# EMCD and the orbital to spin moment ratio: an L1₀ FePt column under a vortex probe

Electron magnetic chiral dichroism (EMCD) is the change of a core-loss intensity between two mirror-related scattering settings. For the Fe $L_3$ and $L_2$ edges let $D_3$ and $D_2$ be that change, integrated over energy across each edge. The result to be derived twice is

$$\frac{m_L}{m_{S,\rm eff}}=\frac23\,\frac{D_3+D_2}{D_3-2D_2}.\qquad(1)$$

At each **Predict**, cover the lines below it and write down your own next step.

## Setting and conventions

L1₀ FePt has a tetragonal two-atom cell, with Fe at the corners and Pt at the centre. The beam, the magnetisation and the $c$ axis all lie along $z$. The foil faces are normal to $z$. A fourfold axis then runs along each Fe column, and it remains a symmetry of the magnetised crystal. The probe is centred on an Fe column and has winding number $\ell=\pm1$, so its phase factor is $e^{\pm i\varphi}$. The detector is a small spot on the axis. Reflection in a plane containing $z$ exchanges the two windings.

Take an assumed beam energy of 200 keV and an assumed narrow annular aperture at a half-angle of 0.025 rad. In free space the probe is $J_1(k_\perp\rho)e^{\pm i\varphi}$, with $k_\perp=p\sin\theta/\hbar$ and $p$ the relativistic momentum. Its first intensity ring has radius 0.294 Å. The in-plane cell edge is $a=$ 2.7268 Å (room temperature, listed by S. Sawada 2023), so the nearest Pt column lies $a/\sqrt2=$ 1.93 Å away. The ring is thus closer to the Fe column than the midpoint between the two columns.

Angular momenta are in units of $\hbar$. The unit vector from the Fe nucleus to an electron is $\mathbf n$. With sums over the 3d electrons of one Fe atom,

$$\mathbf L=\sum\mathbf l,\quad \mathbf S=\sum\mathbf s,\quad \mathbf T=\sum\left[\mathbf s-3\mathbf n(\mathbf n\cdot\mathbf s)\right],$$

$$m_L=-\mu_B\langle L_z\rangle,\qquad m_{S,\rm eff}=-\mu_B\langle 2S_z+7T_z\rangle .$$

The effective spin moment equals the spin moment when $\langle T_z\rangle=0$.

## Route 1: momentum transfers and Cartesian tensors

### Step 1. From the probe to a vector

Before and after the loss, elastic scattering turns the fast electron into a superposition of plane waves. Let $c_{\mathbf q}$ be the combined amplitude for giving momentum $\hbar\mathbf q$ to one Fe atom. The Coulomb interaction contributes $1/q^2$. In the dipole limit $e^{i\mathbf q\cdot\mathbf r}\to1+i\mathbf q\cdot\mathbf r$, and the 1 drops out because the initial and final states are orthogonal. The excitation amplitude is therefore proportional to

$$\mathbf G\cdot\langle f|\mathbf r|g\rangle,\qquad \mathbf G=\sum_{\mathbf q}c_{\mathbf q}\frac{\mathbf q}{q^2}.$$

Here $\mathbf r$ is summed over the atom's electrons, $g$ is the ground state and $f$ a state with a 2p hole. Squaring produces the mixed dynamic form factor

$$S(\mathbf q,\mathbf q',E)=\sum_f\langle f|\mathbf q\cdot\mathbf r|g\rangle\langle f|\mathbf q'\cdot\mathbf r|g\rangle^*\,\delta(E-E_f+E_g)=q_aq'_bS_{ab}(E).$$

Repeated indices are summed.

**Predict.** $S_{ab}$ is Hermitian. Which vector product can its imaginary part produce?

The imaginary part of a Hermitian matrix is antisymmetric, so $S_{ab}=S^{\rm s}_{ab}+i\epsilon_{abc}Y_c$ with real $S^{\rm s}$ and real $\mathbf Y$. Hence

$$\operatorname{Im}S(\mathbf q,\mathbf q',E)=(\mathbf q\times\mathbf q')\cdot\mathbf Y(E).$$

The fourfold axis leaves $\mathbf Y=Y\hat{\mathbf z}$ and makes $S^{\rm s}$ diagonal with $S^{\rm s}_{xx}=S^{\rm s}_{yy}$. The steps below express $\mathbf Y$ for each edge through $\mathbf L$, $\mathbf S$ and $\mathbf T$.

### Step 2. Take the mirror difference

For one atom the intensity is

$$I=C\left[G_aG_b^*S^{\rm s}_{ab}+\mathbf V\cdot\mathbf Y\right],\qquad \mathbf V=i\,\mathbf G\times\mathbf G^* .$$

**Predict.** Reflect the probe and detector in a plane containing $z$. Which term changes sign?

The first term is $S^{\rm s}_{xx}(|G_x|^2+|G_y|^2)+S^{\rm s}_{zz}|G_z|^2$, which the reflection preserves. The second contains the $z$ component of an axial vector, which changes sign. The reflection also permutes the Fe atoms, and the sum over atoms takes care of that. Therefore

$$D(E)=2C\,Y(E)\sum_{\rm atoms}V_z .$$

A free vortex on the atom shows that $V_z$ need not vanish. Its in-plane momentum components carry the phase $e^{i\varphi}$, and averaging $e^{i\varphi}(\cos\varphi,\sin\varphi)$ over the circle gives $(1,i)/2$. So $\mathbf G=g(1,i,0)$ and $V_z=2|g|^2$.

### Step 3. Integrate over an edge

Let $P_j$ project onto the core level $2p_j$, with $j=3/2$ for $L_3$ and $j=1/2$ for $L_2$. Take one radial matrix element $\rho_r$ for both levels and all d orbitals, so that $\mathbf r\to\rho_r\mathbf n$. Integration over the edge removes the delta function, and closure removes the sum over $f$. The core shell is full in $g$, so what remains is

$$\int_jS_{ab}\,dE=\rho_r^2\left[\operatorname{Tr}(n_aP_jn_b)-\Big\langle\sum n_aP_jn_b\Big\rangle\right],$$

where the trace runs over the d shell and the second sum over its electrons. The minus sign arises because the transition needs an empty orbital. The antisymmetric part is traceless, as its form below confirms. Hence

$$\int_jY\,dE=-\rho_r^2\langle y_z^{(j)}\rangle,\qquad y_c^{(j)}=-\frac i2\epsilon_{cab}\,n_aP_jn_b,$$

where a sum over the d electrons is understood inside the average.

**Predict.** In a 2p level $\mathbf l\cdot\mathbf s$ equals $1/2$ for $j=3/2$ and $-1$ for $j=1/2$. Build both projectors from it.

$$P_{3/2}=\frac{2+2\,\mathbf l\cdot\mathbf s}{3},\qquad P_{1/2}=\frac{1-2\,\mathbf l\cdot\mathbf s}{3}.$$

Let $\Pi$ project onto all 2p orbitals, and define

$$A_c=-\frac i2\epsilon_{cab}n_a\Pi n_b,\qquad B_c=-\frac i2\epsilon_{cab}n_a\Pi l_en_b\,s_e .$$

Then $y^{(3/2)}=(2A+2B)/3$ and $y^{(1/2)}=(A-2B)/3$, so

$$y^{(3/2)}+y^{(1/2)}=A,\qquad y^{(3/2)}-2y^{(1/2)}=2B.\qquad(2)$$

The two combinations in (1) separate the spin-independent part from the spin-dependent part.

### Step 4. Evaluate A

Write a d orbital as $\psi=\psi_{ij}n_in_j$, with $\psi_{ij}$ symmetric and traceless. The p part of $n_b\psi$ is $\frac25\psi_{bj}n_j$. Multiplying by $n_a$ and keeping the d part, marked by a subscript d, gives

$$n_a\Pi n_b\,\psi=\frac25\,\psi_{bj}\,(n_an_j)_{\rm d}.$$

On the same orbital the angular momentum acts as

$$l_c\psi=-2i\,\epsilon_{cab}\,n_a\psi_{bj}n_j .$$

Comparing the two, $\epsilon_{cab}n_a\Pi n_b=\frac i5l_c$, and so

$$\mathbf A=\frac{\mathbf l}{10}.$$

### Step 5. Evaluate B

On a p orbital, $l_en_j=i\epsilon_{ejk}n_k$. Inserting this between the two dipole factors gives

$$\epsilon_{cab}n_a\Pi l_en_b\,\psi=\frac{2i}5\,\epsilon_{cab}\epsilon_{ejk}\,\psi_{bj}(n_an_k)_{\rm d}.$$

**Predict.** Expand the product of the two $\epsilon$ symbols in Kronecker deltas. Which terms survive when $\psi_{bb}=0$ and constants have no d part?

Three survive:

$$\epsilon_{cab}n_a\Pi l_en_b=\frac{2i}5(\delta_{ce}-K_{ce}),\qquad K_{ce}\psi=(n_e\psi_{cb}n_b+n_c\psi_{eb}n_b)_{\rm d}.$$

So $B_c=\frac15(\delta_{ce}-K_{ce})s_e$.

It remains to relate $K_{ce}$ to the product $n_cn_e$ that occurs in $\mathbf T$. Both are symmetric tensor operators within the d shell. By the Wigner–Eckart theorem their traceless parts are proportional:

$$K_{ce}-\frac23\delta_{ce}=\lambda\left(n_cn_e-\frac13\delta_{ce}\right).$$

The subtractions follow from the traces $K_{cc}=2$ and $n_cn_c=1$. One orbital fixes $\lambda$. Take $\psi=(n_x+in_y)^2$, which has no $z$ index, so $K_{zz}\psi=0$. In this orbital the mean of $n_z^2$ is $1/7$. Then $-\frac23=\lambda(\frac17-\frac13)$, which gives $\lambda=\frac72$.

With $\mathbf t=\mathbf s-3\mathbf n(\mathbf n\cdot\mathbf s)$ for one electron, $(n_cn_e-\frac13\delta_{ce})s_e=-\frac13t_c$. Therefore

$$\mathbf B=\frac15\left(\frac13\mathbf s+\frac76\mathbf t\right)=\frac{2\mathbf s+7\mathbf t}{30}.$$

### Step 6. Form the ratio

Let $K_0=-2C\rho_r^2\sum V_z$, taken equal at the two edges. From (2),

$$D_3+D_2=\frac{K_0}{10}\langle L_z\rangle,\qquad D_3-2D_2=\frac{K_0}{15}\langle2S_z+7T_z\rangle .$$

**Predict.** Divide, and watch which way the factor $3/2$ goes.

$$\frac{D_3+D_2}{D_3-2D_2}=\frac32\,\frac{\langle L_z\rangle}{\langle2S_z+7T_z\rangle}=\frac32\,\frac{m_L}{m_{S,\rm eff}} .$$

Multiplication by $2/3$ gives (1). The factor $K_0$, which contains all the dynamical diffraction, has cancelled.

## Route 2: real-space symmetry and counting transitions

This route starts afresh. It uses neither momentum transfers nor Cartesian tensors for the orbitals.

### Step 1. Find what the vortex does to the atom

Let $\psi_\ell$ be the incoming wave in the crystal and $\psi_f$ the wave selected by the axial detector. Their product $\psi_f^*\psi_\ell$ acts as a transition charge and creates a potential $U_\ell(\mathbf r)$ at the Fe core. Expand about a nucleus on the probe axis and keep the linear term, $U_\ell=\mathbf g\cdot\mathbf r$.

**Predict.** Turn by a quarter circle about the column. For $\ell=+1$ the potential picks up a factor $i$. What does that do to $\mathbf g$?

The turn takes $\hat{\mathbf x}$ to $\hat{\mathbf y}$, so $g_y=ig_x$. It leaves $\hat{\mathbf z}$ alone, so $g_z=ig_z$ and $g_z=0$. Hence

$$U_{+1}\propto x+iy,\qquad U_{-1}\propto x-iy .$$

Channelling reshapes the wave, but it preserves the fourfold phase. Reflection makes the two strengths equal. With $n_\pm=n_x\pm in_y$, the vortex of winding $\pm1$ drives a transition that changes the orbital quantum number by $\pm1$.

### Step 2. Count transitions into one empty orbital

Consider an empty d orbital with orbital quantum number $m$ and spin projection $\sigma=\pm\frac12$. For winding $+1$ the core electron starts with $m'=m-1$. For winding $-1$ it starts with $m'=m+1$. The squared angular matrix elements are

$$w_+=\frac{(m+1)(m+2)}{15},\qquad w_-=\frac{(1-m)(2-m)}{15}.$$

The core orbital $(m',\sigma)$ belongs to $2p_{3/2}$ and $2p_{1/2}$ with the weights

$$f_{3/2}=\frac{2+2m'\sigma}{3},\qquad f_{1/2}=\frac{1-2m'\sigma}{3},$$

which are squared Clebsch–Gordan coefficients. The dichroic strength of edge $j$ is

$$d_j(m,\sigma)=w_+f_j(m-1,\sigma)-w_-f_j(m+1,\sigma).$$

**Predict.** Add the two edges. Does spin survive?

It does not, because the weights add to 1:

$$d_{3/2}+d_{1/2}=w_+-w_-=\frac{2m}{5}.$$

For the other combination $f_{3/2}-2f_{1/2}=2m'\sigma$, so

$$d_{3/2}-2d_{1/2}=2\sigma\left[(m-1)w_+-(m+1)w_-\right]=\frac{8\sigma(m^2-1)}{15}.$$

### Step 3. Go from orbitals to operators

Spin–orbit coupling mixes orbitals of different $m$ and $\sigma$, so diagonal counts alone do not yet suffice. The full operator for edge $j$ is

$$X_j=n_+P_jn_--n_-P_jn_+,$$

where $P_j$ again projects onto $2p_j$. It is the $z$ component of the vector $-2i\,\mathbf n\times P_j\mathbf n$. Time reversal exchanges $n_+$ and $n_-$, so $X_j$ is odd under it.

**Predict.** Which one-electron vector operators of the d shell are odd under time reversal?

An orbital tensor and a spin tensor can combine to a vector in four ways. Their orbital and spin ranks are $(1,0)$, $(0,1)$, $(2,1)$ and $(1,1)$. The first three correspond to $\mathbf l$, $\mathbf s$ and $\mathbf t$. The last is $\mathbf l\times\mathbf s$, which is even and drops out. Hence $X_j$ is a combination of $l_z$, $s_z$ and $t_z$, including all off-diagonal elements.

The diagonal elements of $l_z$ and $s_z$ are $m$ and $\sigma$. For $t_z$ the mean of $n_z^2$ is needed. From a d orbital, $n_z$ leads to a p or an f orbital, so

$$\langle n_z^2\rangle=\frac{4-m^2}{15}+\frac{9-m^2}{35}=\frac{11-2m^2}{21},\qquad \langle t_z\rangle=\frac{2\sigma(m^2-2)}{7}.$$

The three functions $m$, $\sigma$ and $\sigma(m^2-2)$ are linearly independent. Matching therefore fixes every coefficient:

$$X_{3/2}+X_{1/2}=\frac25\,l_z,\qquad X_{3/2}-2X_{1/2}=\frac4{15}\,(2s_z+7t_z).$$

As a check, the diagonal of $2s_z+7t_z$ is $2\sigma(m^2-1)$, and $\frac4{15}$ of it reproduces the count of Step 2.

### Step 4. Sum over the empty states

By the golden rule, the edge-integrated difference is a common factor times the sum of $\langle b|X_j|b\rangle$ over the empty one-electron states $b$.

**Predict.** How does a sum over empty states become a property of the occupied ones?

The operators $l_z$, $s_z$ and $t_z$ have zero trace over the d shell. The empty sum is therefore minus the occupied sum. Both edges acquire the same sign, so with a common factor $K_1$

$$D_3+D_2=\frac{2K_1}{5}\langle L_z\rangle,\qquad D_3-2D_2=\frac{4K_1}{15}\langle2S_z+7T_z\rangle .$$

The quotient of the coefficients is again $\frac32$, and (1) follows.

## What each route assumes

**Both routes** use dipole transitions from 2p to 3d, with one radial matrix element. They take the $L_3$ and $L_2$ intensities as separable, the core levels as pure $j$ levels and the beam factor as equal at the two edges. Elastic scattering is non-magnetic. The Fe atoms that contribute carry equal moments along $z$. A mirror plane containing $z$ maps one setting onto the other, and the energy window at each edge includes all its final states.

**Route 1** admits a correlated ground state and Fe atoms away from the probe axis. Its Steps 1 and 2 also cover two mirror-related detector positions with an ordinary probe.

**Route 2** further assumes:

- a signal from the Fe column on the probe axis;

- independent electrons, each in an occupied or an empty one-electron state.

In return, the fourfold axis gives the selection rule directly.

## Practice with a pair of readings

Suppose the integrated differences, in a common arbitrary unit, are $D_3=$ 5.2 and $D_2=$ −4.1. These are made-up readings.

**Predict.** The two nearly cancel in the sum. Is the orbital moment large or small beside the effective spin moment?

Equation (1) gives $m_L/m_{S,\rm eff}=$ 0.0547, so it is small.

Now test the cancellation of the beam factor. Let the factor at $L_2$ be an assumed 1.02 times that at $L_3$. The reading $D_2$ must then be divided by this number before use, and the ratio becomes 0.0594. To see why it moves so much, set $x=D_2/D_3$:

$$\frac{d}{dx}\left[\frac23\,\frac{1+x}{1-2x}\right]=\frac{2}{(1-2x)^2}.$$

The slope stays finite at $x=-1$, where the ratio itself vanishes. Here a mismatch of 2.0 percent between the beam factors changes the moment ratio by 8.6 percent.

The reading $D_2=$ −4.1 makes the moment ratio more sensitive to a beam-factor mismatch than a second made-up reading, $D_2=$ −2.6, would. The plot shows the relative change from the value for equal beam factors, with $D_3=$ 5.2 held fixed. The curve for the nearly cancelling pair is the steeper one, and both pass through zero where the beam factors are equal.

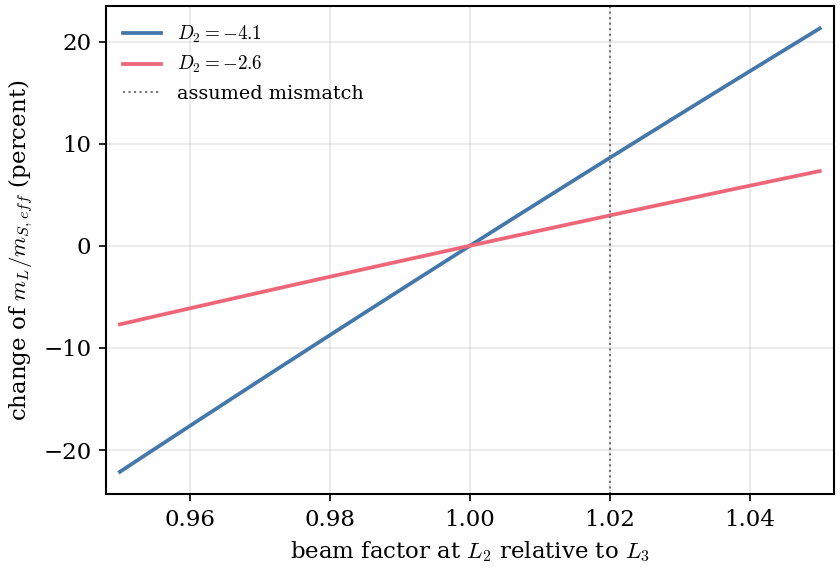

